# Response of a Tonks ring of Cs-133 to six changes

## Model and question

I take $N$ identical spinless bosons of mass $m$ in a tube of length $L$ that closes on itself. I describe this ring by a coordinate $0\le x<L$ with periodic boundary conditions and no curvature term, and I write $n=N/L$. The transverse confinement is harmonic and isotropic with angular frequency $\omega_\perp$. The atoms occupy its lowest mode, and the temperature is zero. All energies exclude the transverse zero-point energy $N\hbar\omega_\perp$. The Hamiltonian is

$$H=-\frac{\hbar^2}{2m}\sum_{j=1}^N\frac{\partial^2}{\partial x_j^2}+g\sum_{j<l}\delta(x_j-x_l).\tag{1}$$

For the coupling I use Olshanii's result. It holds for a zero-range three-dimensional interaction of scattering length $a_s$ in the limit $ka_\perp\to0$, where $k$ is the relative wave number of a pair:

$$g=-\frac{2\hbar^2}{ma_1},\qquad a_1=\frac{a_\perp}{2}\left(C-\frac{a_\perp}{a_s}\right),\qquad a_\perp=\sqrt{\frac{2\hbar}{m\omega_\perp}}.\tag{2}$$

Here $C=-\zeta(1/2)$ = 1.4604, and $a_1$ is the one-dimensional scattering length. I adopt (2) at all wave numbers as the definition of the model, with $a_s$ a free parameter.

The relative motion of a pair has mass $m/2$. Integrating the Schrödinger equation across $r=x_j-x_l=0$ for a function even in $r$ gives

$$\left.\frac{\partial\psi}{\partial r}\right|_{0^+}=-\frac{\psi(0)}{a_1},\qquad\text{so that}\quad\psi\propto|r|-a_1\ \text{ near contact}.\tag{3}$$

The confinement-induced resonance lies at $a_s=a_\perp/C$. There $a_1=0$, the coupling diverges, and $\psi$ vanishes whenever two atoms meet. This gas of impenetrable point bosons is the Tonks gas.

My reference ring holds Cs-133 atoms of mass 132.905 amu. I assume $N$ = 10, $L$ = 20 µm and $\omega_\perp/2\pi$ = 15 kHz, so every number below belongs to this model. These values give $n$ = 0.500 µm⁻¹ and $a_\perp$ = 101 nm. I set $a_s$ to its resonant value, 69.0 nm.

**Question.** With a fractional step $\delta$ = 10 %, in which direction and by how much does the energy move when I make one of these changes and hold the other parameters fixed?

1. I shorten the ring by the fraction $\delta$.
2. I add one atom.
3. I cut the ring with an impenetrable wall.
4. I ask for the lowest state in a frame that rotates at 3 Hz or at 5 Hz.
5. I raise or lower $a_s$ by the fraction $\delta$.
6. I raise or lower $\omega_\perp$ by the fraction $\delta$.

For changes 1, 2 and 4 I also follow the pair correlation at the separation $x_0$ = 0.5 µm, and for changes 5 and 6 its value at contact.

## The reference state

At $a_1=0$ the wave function obeys the free Schrödinger equation between contacts and vanishes at each contact. An antisymmetric eigenfunction $\psi_F$ of free fermions meets both conditions. Girardeau's mapping restores the Bose symmetry:

$$\psi_B=A\,\psi_F,\qquad A=\prod_{j<l}\operatorname{sgn}(x_j-x_l).\tag{4}$$

The factor $A$ is constant for each ordering of the atoms and changes sign under an exchange. Hence $\psi_B$ is symmetric, has the energy of $\psi_F$, and satisfies $|\psi_B|^2=|\psi_F|^2$. Conversely, multiplying an impenetrable Bose eigenfunction by $A$ turns each cusp $|r|$ into a smooth zero and gives a free-fermion eigenfunction. The mapping is therefore one to one.

Carrying one atom from $x=0$ to $x=L$ takes it past $N-1$ others and multiplies $A$ by $(-1)^{N-1}$. For $\psi_B$ to be periodic, $\psi_F$ must be periodic for odd $N$ and antiperiodic for even $N$. The allowed wave numbers are $k=2\pi I/L$, with $I$ an integer for odd $N$ and half an odd integer for even $N$. For both parities the lowest state fills the symmetric set

$$k_j=\frac{2\pi I_j}{L},\qquad I_j=j-\frac{N+1}{2},\qquad j=1,\dots,N.$$

The Slater determinant of these plane waves is a Vandermonde determinant in $e^{2\pi ix_l/L}$ times a phase factor:

$$\det\left[e^{ik_jx_l}\right]=\prod_{j<l}2i\sin\frac{\pi(x_l-x_j)}{L}.$$

Since $|x_l-x_j|<L$, each sine has the sign of its argument, and $A$ replaces it by its modulus up to a constant sign. With the Slater normalisation and $\sum_jI_j^2=N(N^2-1)/12$, the ground state and its energy are

$$\psi_B=\frac{2^{N(N-1)/2}}{\sqrt{N!\,L^N}}\prod_{j<l}\left|\sin\frac{\pi(x_j-x_l)}{L}\right|,\qquad E_0=\frac{\pi^2\hbar^2N(N^2-1)}{6mL^2}.\tag{5}$$

I define the pair correlation as

$$g_2(x)=\frac{N(N-1)}{n^2}\int|\psi_B(x,0,x_3,\dots,x_N)|^2\,dx_3\cdots dx_N.$$

It involves $|\psi_B|^2$, so it equals that of the fermions. Wick's theorem for a Slater determinant gives $g_2=1-|N^{-1}\sum_je^{ik_jx}|^2$, and the geometric sum yields

$$g_2(x)=1-\left[\frac{\sin\pi nx}{N\sin(\pi x/L)}\right]^2\;\longrightarrow\;1-\left[\frac{\sin\pi nx}{\pi nx}\right]^2,\tag{6}$$

where the limit is $N\to\infty$ at fixed $n$ and $x$. Orthogonality of the plane waves gives $n\int_0^L(1-g_2)\,dx=1$: the hole around each atom holds one missing atom. Expanding the finite-$N$ form at small $x$, I find

$$g_2(x)=\frac{\pi^2}{3}\left(1-\frac1{N^2}\right)(nx)^2+O(x^4).\tag{7}$$

For the reference ring $E_0/h$ = 310 Hz and $g_2(x_0)$ = 0.188. The largest relative wave number of a pair is $\pi(N-1)/L$, for which $ka_\perp$ = 0.142.

## 1. A shorter ring

**Reasoning.** Equation (2) contains neither $L$ nor $N$, so the gas stays on resonance. With $a_1=0$, every occupied wave number scales as $1/L$. I expect the energy to rise by about $2\delta$, or 20 %. The correlation hole shrinks with the ring, so a fixed separation lies further up its side. By (7), $g_2(x_0)$ should also rise by about $2\delta$.

**Calculation.** Replacing $L$ by $(1-\delta)L$ in (5) gives

$$\frac{\Delta E}{E_0}=\frac1{(1-\delta)^2}-1.$$

This is +23.5 %, or $\Delta E/h$ = 72.6 Hz. From (6), $g_2(x_0)$ becomes 0.227, a rise of 21.1 %. That is less than the relative rise of the energy, and by (7) the two become equal as $x_0\to0$. The narrower hole still holds one missing atom, because its width falls by the factor by which the density rises.

## 2. One more atom

**Reasoning.** In the fermion picture the occupied wave numbers fill an interval with edges at $\pm\pi n$. A new particle has to enter at an edge, so I expect it to cost about

$$\varepsilon_F=\frac{\pi^2\hbar^2n^2}{2m},$$

which is 30.3 % of $E_0$. The density rises by the fraction $1/N$, so (7) suggests that $g_2(x_0)$ rises by about $2/N$, or 20 %.

**Calculation.** Replacing $N$ by $N+1$ increases $N(N^2-1)$ by $3N(N+1)$. Thus

$$\Delta E=\frac{\pi^2\hbar^2N(N+1)}{2mL^2}=\varepsilon_F\left(1+\frac1N\right),\qquad\frac{\Delta E}{E_0}=\frac{3}{N-1}.\tag{8}$$

The energy rises by 33.3 %, or $\Delta E/h$ = 103 Hz. By (6), $g_2(x_0)$ becomes 0.224, a rise of 19.2 %.

The cost (8) can be split into a change of boundary condition followed by an addition at the cost $\varepsilon_F$. The reference ring has even $N$, so its fermions are antiperiodic. Periodic fermions of the same even number would occupy $I_j+\tfrac12$ and lie higher by $N\pi^2\hbar^2/(2mL^2)=\varepsilon_F/N$. Adding a fermion to that periodic set, at the empty wave number $-\pi n$, costs $\varepsilon_F$ and produces the ground state for $N+1$. The bosons pay for both steps, and the sum is (8).

## 3. A wall across the ring

**Reasoning.** A wall at $x=0$ forces the wave function to vanish there and turns the ring into a tube with closed ends. It restricts the admissible functions, so by the variational principle the energy cannot fall. On the ring with even $N$, the values of $|k|L/\pi$ are $1,1,3,3,\dots,N-1,N-1$. Between walls they are $1,2,3,\dots,N$.

Half of the fermions therefore move up by one step $\pi/L$, each at a cost of about $\pi\hbar^2|k|/(mL)$. With the mean value $|k|=\pi n/2$, the $N/2$ steps add up to $\varepsilon_F/2$. I expect a rise of about 15.2 %.

**Calculation.** The mapping (4) still applies, because the wall imposes the same condition on $\psi_B$ and $\psi_F$. Both vanish at the ends, so the parity of $N$ drops out. The orbitals are $\sin(j\pi x/L)$ with $j=1,\dots,N$, and

$$E_{\rm wall}=\frac{\pi^2\hbar^2}{2mL^2}\,\frac{N(N+1)(2N+1)}{6},\qquad\frac{\Delta E}{E_0}=\frac{3}{2(N-1)}.$$

The rise is 16.7 %, or $\Delta E/h$ = 51.6 Hz. Comparison with (8) shows that, for every $N\ge2$, the wall costs half as much as an added atom.

## 4. Rotation

**Reasoning.** A frame rotating at frequency $f$ moves along the ring with speed $v=fL$. A rigid boost multiplies the wave function by $\exp(imu\sum_jx_j/\hbar)$, and periodicity restricts the boost speed $u$ to multiples of $v_1=h/(mL)$. I expect the lowest state in the rotating frame to take the multiple nearest to $v$. Then nothing changes until $v$ passes $v_1/2$. Beyond that point the laboratory energy should jump by the kinetic energy $Nmv_1^2/2$ of the whole gas. A boost is a pure phase, so $g_2$ should stay as it is.

**Calculation.** In the rotating frame the Hamiltonian is $H-vP$, with $P$ the total momentum. The factor $A$ depends on differences of coordinates, so the mapping preserves $P$. An occupied set of wave numbers has the eigenvalue

$$E'=\sum_j\frac{(\hbar k_j-mv)^2}{2m}-\frac{Nmv^2}{2}.$$

This is smallest for the $N$ allowed wave numbers nearest to $mv/\hbar$. They form the shifted set $I_j+w$, where $w$ is the integer nearest to $f/f_1$ and $f_1=h/(mL^2)$. No other rearrangement lies lower, which confirms the guess of a rigid boost. Using $\sum_jI_j=0$, I obtain the laboratory and rotating-frame energies

$$E=E_0+\tfrac12Nhf_1w^2,\qquad E'=E-Nhfw.$$

The first jump occurs at $f_1/2$ = 3.75 Hz. At 3 Hz I find $w=0$, and the state is unchanged. At 5 Hz I find $w=1$, and the gas carries the angular momentum $N\hbar$. Its laboratory energy has risen by

$$\frac{\Delta E}{E_0}=\frac{12}{N^2-1},$$

which is 12.1 %. In the rotating frame the same state lies below the state at rest, with $(E'-E_0)/h$ = −12.5 Hz. The shift by $w$ multiplies (5) by $\exp(2\pi iw\sum_jx_j/L)$, so $g_2(x_0)$ remains 0.188 at both frequencies.

## 5. A different scattering length

This change takes the gas off resonance. I follow the eigenstate that joins (5) continuously at $a_1=0$, and I expand in $\eta=na_1$, with $|\eta|\ll1$.

**Reasoning.** By (3), the wave function of a pair extrapolates to zero at $|r|=a_1$. For $a_1>0$ this is the node that hard rods of length $a_1$ would have, and such rods leave a free length $L-Na_1$. For $a_1<0$ the same expression exceeds $L$. Change 1 then suggests $\Delta E/E_0\approx2\eta$.

Linearising (2) about the resonance gives $a_1\approx\pm Ca_\perp\delta/2$ for $a_s\to(1\pm\delta)a_s$. I therefore expect

$$\frac{\Delta E}{E_0}\approx\pm Cna_\perp\delta,$$

or ±0.735 %, with the energy rising when $a_s$ rises. Replacing $|x|$ by $|x|-a_1$ in (7) suggests a contact value $g_2(0)$ of order $\eta^2$, positive for either sign of the detuning.

**Calculation.** For the Hamiltonian (1) with periodic boundary conditions, the Lieb–Liniger Bethe equations read

$$k_jL=2\pi I_j+2\sum_l\arctan\frac{a_1(k_j-k_l)}{2},\qquad E=\frac{\hbar^2}{2m}\sum_jk_j^2.$$

At $a_1=0$ they return the wave numbers of (5), so I keep the same $I_j$. Summing over $j$ cancels the arctangents in pairs and gives $\sum_jk_j=0$. With $2\arctan(y/2)=y-y^3/12+\dots$ the equations become

$$k_j(L-Na_1)=2\pi I_j-\frac{a_1^3}{12}\sum_l(k_j-k_l)^3+\dots$$

The left side contains the free length that I guessed. The cubic term changes the energy by the fraction

$$-\frac{a_1^3}{6L}\,\frac{\sum_{j,l}k_j(k_j-k_l)^3}{\sum_jk_j^2},$$

in which the resonant wave numbers suffice at this order. Inserting $\sum_{j,l}I_j(I_j-I_l)^3=N^2(N^2-1)(2N^2-3)/60$ gives

$$\frac{E}{E_0}=\frac1{(1-\eta)^2}-\frac{2\pi^2}{15}\left(2-\frac3{N^2}\right)\eta^3+O(\eta^4).\tag{9}$$

For the contact value I use the Hellmann–Feynman theorem, $\partial E/\partial g=\tfrac12Ln^2g_2(0)$. At leading order (9) gives $\partial E/\partial a_1=2nE_0$, and (2) gives $da_1/dg=ma_1^2/(2\hbar^2)$. Together they yield

$$g_2(0)=\frac{\pi^2}{3}\left(1-\frac1{N^2}\right)\eta^2+O(\eta^3),\tag{10}$$

which is the leading term of (7) evaluated at $x=a_1$.

Without linearisation, (2) gives $a_1=\pm Ca_\perp\delta/[2(1\pm\delta)]$. Raising $a_s$ makes $a_1$ = 6.68 nm. The energy then rises by 0.672 %, and the leading term of (10) is 3.64 × 10⁻⁵. Lowering $a_s$ makes $a_1$ = −8.17 nm. The energy then falls by 0.812 %, and the leading term of (10) is 5.43 × 10⁻⁵.

The fall is larger than the rise because $a_1$ is linear in $1/a_s$, which moves further when $a_s$ is lowered. The explicit cubic term of (9) has a magnitude of at most 1.8 × 10⁻⁷ in these two cases.

On the side $a_1>0$ the coupling $g$ is negative. A constant trial function then has the energy $gN(N-1)/(2L)<0$, so the ground state has negative energy. The state I have followed has positive energy and is therefore an excited state on this side of the resonance.

## 6. A different transverse frequency

**Reasoning.** A tighter tube has a smaller $a_\perp$, which lowers the resonant value $a_\perp/C$. The unchanged $a_s$ then lies above resonance, so the energy should rise as it did for a larger $a_s$. The detuning is set by $a_s/a_\perp$, which is proportional to $\omega_\perp^{1/2}$. I expect half the effect of change 5, namely $\pm Cna_\perp\delta/2$, or ±0.368 %.

**Calculation.** I keep the symbol $a_\perp$ for the reference value and write the new transverse length as $sa_\perp$, with $s=(1\pm\delta)^{-1/2}$. With $a_s=a_\perp/C$ held fixed, (2) gives

$$a_1=\tfrac12Ca_\perp\,s(1-s).\tag{11}$$

The tighter tube has $a_1$ = 3.26 nm. By (9) its energy rises by 0.327 %, and the leading term of (10) is 8.67 × 10⁻⁶. The looser tube has $a_1$ = −4.19 nm. Its energy falls by 0.418 %, and the leading term of (10) is 1.43 × 10⁻⁵.

Equation (11) also shows that the response to tightening is not monotonic. The product $s(1-s)$ peaks at $s=1/2$, where $\omega_\perp$ is four times its reference value and $a_1=Ca_\perp/8$. There (9) gives the largest rise that tightening can produce in this model, 1.86 %. Further tightening sends $a_1$ back towards zero and the energy back towards $E_0$.

The transverse frequency varies along the logarithmic axis of the figure, which shows $\Delta E/E_0$ from (2) and (9) at $N$ = 10 and $L$ = 20 µm. With $a_s$ held at 69.0 nm, the curve crosses zero at the reference frequency, peaks at 1.86 % at four times that frequency and then falls slowly. The other two curves have $a_s$ raised or lowered by 10 %: a larger $a_s$ moves both the resonance and the peak to a lower frequency and makes the peak higher.

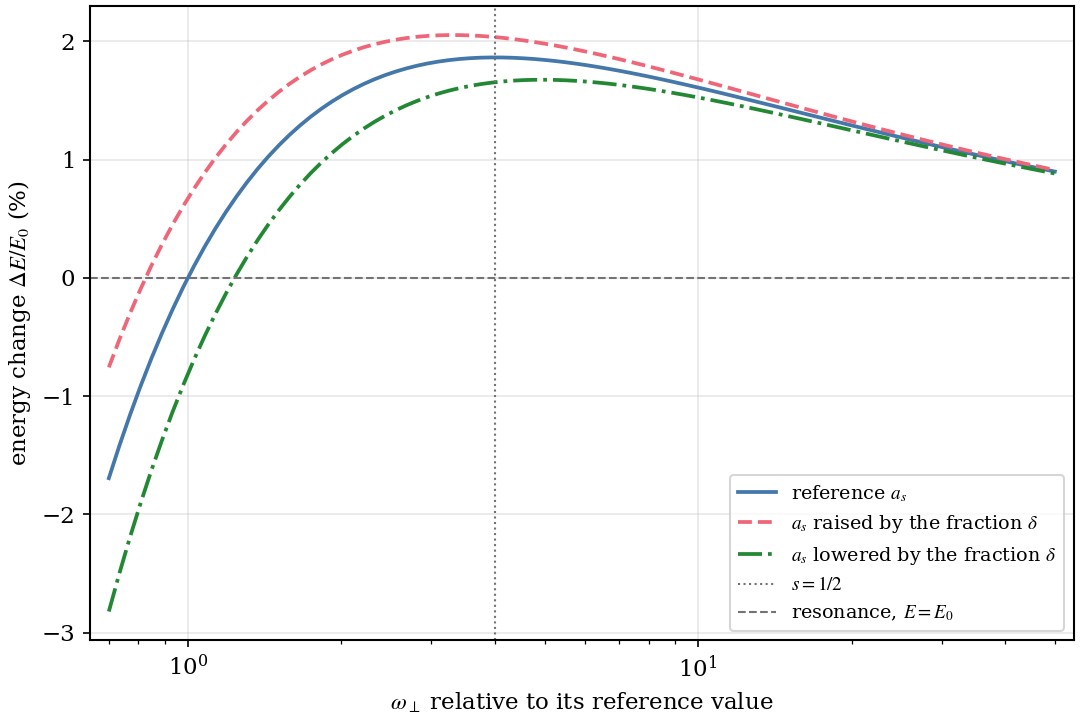

## Answer

The table lists $\Delta E/E_0$ in per cent, with laboratory energies for the rotation.

| Change | Reasoning | Calculation |
|---|---|---|
| Ring shorter by 10 % | +20 | +23.5 |
| One more atom | +30.3 | +33.3 |
| Wall across the ring | +15.2 | +16.7 |
| Rotation at 3 Hz | 0 | 0 |
| Rotation at 5 Hz | +12.1 | +12.1 |
| $a_s$ higher by 10 % | +0.735 | +0.672 |
| $a_s$ lower by 10 % | −0.735 | −0.812 |
| $\omega_\perp$ higher by 10 % | +0.368 | +0.327 |
| $\omega_\perp$ lower by 10 % | −0.368 | −0.418 |

The first four changes leave the atoms impenetrable and act through the allowed or occupied fermion wave numbers. The last two act through $\eta=na_1$. At resonance, (2), (5) and (9) give the logarithmic derivatives

$$\frac{\partial\ln E}{\partial\ln L}=-2,\qquad\frac{\partial\ln E}{\partial\ln a_s}=Cna_\perp,\qquad\frac{\partial\ln E}{\partial\ln\omega_\perp}=\tfrac12Cna_\perp.$$

For the reference ring $Cna_\perp$ = 0.0735. Its energy is therefore 27.2 times as sensitive to a small fractional change of length as to the same fractional change of scattering length, and 54.4 times as sensitive to it as to the same fractional change of transverse frequency.